# Bound-electronic $n_2$ of an oxide glass from nonlinear Kramers–Kronig

## Problem

Fused silica is represented here by a two-band model glass. Its parameters are assumed, so the results belong to the model.

| Quantity | Value |
|---|---|
| Wavelength $\lambda$ | 1064 nm |
| Band gap $E_g$ (assumed) | 9 eV |
| Kane energy $E_p=2p^2/m_e$ (assumed) | 20 eV |
| Refractive index $n_0$, real and without dispersion (assumed) | 1.5 |
| Intensity $I$ | 10¹⁰ W/cm² |
| Path length $L$ | 10 mm |

Here $p$ is the magnitude of the interband momentum matrix element. Derive $n_2$, defined by $\Delta n=n_2I$ for a single beam, and find its value and the nonlinear phase after the length $L$.

## Solution

### 1. Absorption of a probe beside a pump

Probe $\omega$ and pump $\Omega$ are copolarised, with vector potentials $A_i\cos\omega_it$ and intensities $I_i=n_0\varepsilon_0c\,\omega_i^2A_i^2/2$. The bands are separated by $E_g+\hbar^2k^2/2m_r$, with $m_r=m_eE_g/2E_p$. The interband momentum element points along $\mathbf k$, which makes an angle $\theta$ with the field.

The fields modulate the interband phase by $\sum_i\eta_i\sin\omega_it$, where $\eta_i=ek\cos\theta\,A_i/(m_r\omega_i)$. To first order in this phase, the matrix element for absorbing one photon of each beam is

$$|M|=\frac{e\,p|\cos\theta|}{m_e}\,\frac{A_1\eta_2+A_2\eta_1}{4}.$$

Fermi's golden rule, with two spins and $\langle\cos^4\theta\rangle=1/5$, gives the rate $W$ per volume. Define $\beta$ by $\Delta\alpha=\hbar\omega W/I_1=2\beta I_2$, and let $x=\hbar\omega/E_g$, $y=\hbar\Omega/E_g$. Then

$$\beta=\frac{K\sqrt{E_p}}{n_0^2E_g^3}F_2(x;y),\qquad K=\frac{2^5e^4}{5\pi\varepsilon_0^2c^2\sqrt{m_e}}.$$

With $f=(x-1)^{3/2}$ and primes for $d/dx$, the two-photon, Raman and Stark terms are

$$F_2=\frac{1}{2^7xy^2}\Big\{(x+y-1)^{3/2}\big(\tfrac1x+\tfrac1y\big)^2+(x-y-1)^{3/2}\big(\tfrac1x-\tfrac1y\big)^2-\tfrac{2f}{y^2}-\big[f''+\tfrac{4f'}{x}+\tfrac{2f}{x^2}\big]\Big\}.$$

Each term is zero below its threshold.

- **Raman:** one pump photon is emitted, so $\Omega\to-\Omega$.
- **First Stark term:** phase modulation multiplies one-photon absorption by $1-\eta_2^2/2$.
- **Bracket:** the remaining Stark change is taken as independent of $\Omega$ at fixed $A_2$. A constant vector potential carries no field, so the braces must vanish as $y\to0$. This condition fixes the bracket.

### 2. Kramers–Kronig at fixed pump

At fixed $\Omega$ the probe response is linear and causal, hence

$$\Delta n(\omega;\Omega)=\frac c\pi\,P\!\int_0^\infty\frac{\Delta\alpha(\omega';\Omega)}{\omega'^2-\omega^2}\,d\omega'.$$

For this electronic response, the cross-beam change tends to $\Delta n=2n_2I_2$ as $\Omega\to\omega$. Substituting $\omega'=E_gx'/\hbar$ gives

$$n_2=K'\frac{\sqrt{E_p}}{n_0^2E_g^4}G_2(x),\quad K'=\frac{\hbar cK}{2},\quad G_2(x)=\frac2\pi P\!\int_0^\infty\frac{F_2(x';x)}{x'^2-x^2}\,dx'.$$

### 3. The integral

In $F_2(z;y)/z$, replace every $(z-a)^{3/2}$ by $(a-z)^{3/2}$, and take $f'$ and $f''$ as derivatives of the replaced function. The result $\Phi(z)$ has imaginary part $F_2/z$ just above the positive real axis, decays at infinity and has a pole at $z=0$. Cauchy's theorem therefore gives $G_2$ as the real part of $\Phi(x)+\Phi(-x)$ minus the pole part of this sum, with $y=x$ set at the end.

The two-photon and Raman terms contribute $4[(1-2x)^{3/2}+(1+2x)^{3/2}]/x^2$ to the braces. The Stark terms contribute $-S$, with

$$S=\frac{4[(1-x)^{3/2}+(1+x)^{3/2}]}{x^2}+\frac{6[\sqrt{1+x}-\sqrt{1-x}]}{x}+\frac34\Big[\frac1{\sqrt{1-x}}+\frac1{\sqrt{1+x}}\Big].$$

The summed two-photon and Raman terms are symmetric in $z$ and $y$, so their pole part is again $S$. The poles of the Stark terms reduce it by $8/x^2+9$. For $0<x<1$,

$$G_2(x)=\frac{1}{2^7x^4}\Big\{\frac{4[(1+2x)^{3/2}+\Theta(1-2x)(1-2x)^{3/2}]}{x^2}-2S+\frac8{x^2}+9\Big\}.$$

The step $\Theta$ appears because $(1-2x)^{3/2}$ is imaginary for $x>1/2$. $G_2$ has a maximum of 0.0618 at $x=$ 0.534 and turns negative at $x=$ 0.696.

The maximum of $G_2(x)$ lies just above $x=1/2$, where the two-photon absorption $F_2(x;x)$ sets in. Both functions are plotted against $x$ below the gap and contain no other parameter. The vertical line marks the beam of 1064 nm for the assumed gap of 9 eV, where $G_2$ is positive and $F_2$ is zero.

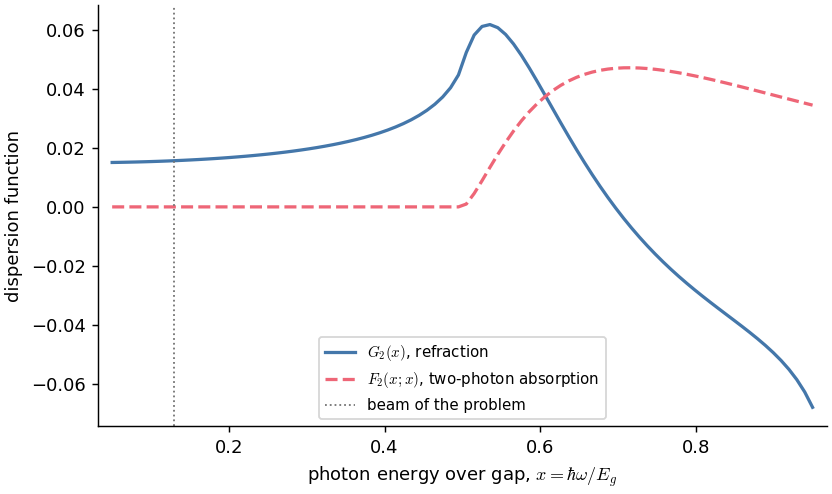

### 4. Numbers

- Photon energy: $\hbar\omega=hc/\lambda=$ 1.17 eV, so $x=$ 0.129.
- Dispersion function: $G_2(x)=$ 0.0156.
- Constant: $K'=$ 1.92 × 10⁻¹⁵ eV$^{7/2}$ m²/W.
- Prefactor: $K'\sqrt{E_p}/(n_0^2E_g^4)=$ 5.81 × 10⁻¹⁹ m²/W.

The product of the prefactor and $G_2$ is

**$n_2=$ 9.09 × 10⁻²¹ m²/W = 9.09 × 10⁻¹⁷ cm²/W.**

Since $2x<1$, the model has no two-photon absorption of this beam, and $I$ stays constant along the path. The index change is $n_2I=$ 9.09 × 10⁻⁷, and the phase is

**$\Delta\varphi=2\pi n_2IL/\lambda=$ 0.0537 rad.**

The positive sign means that the index rises with intensity.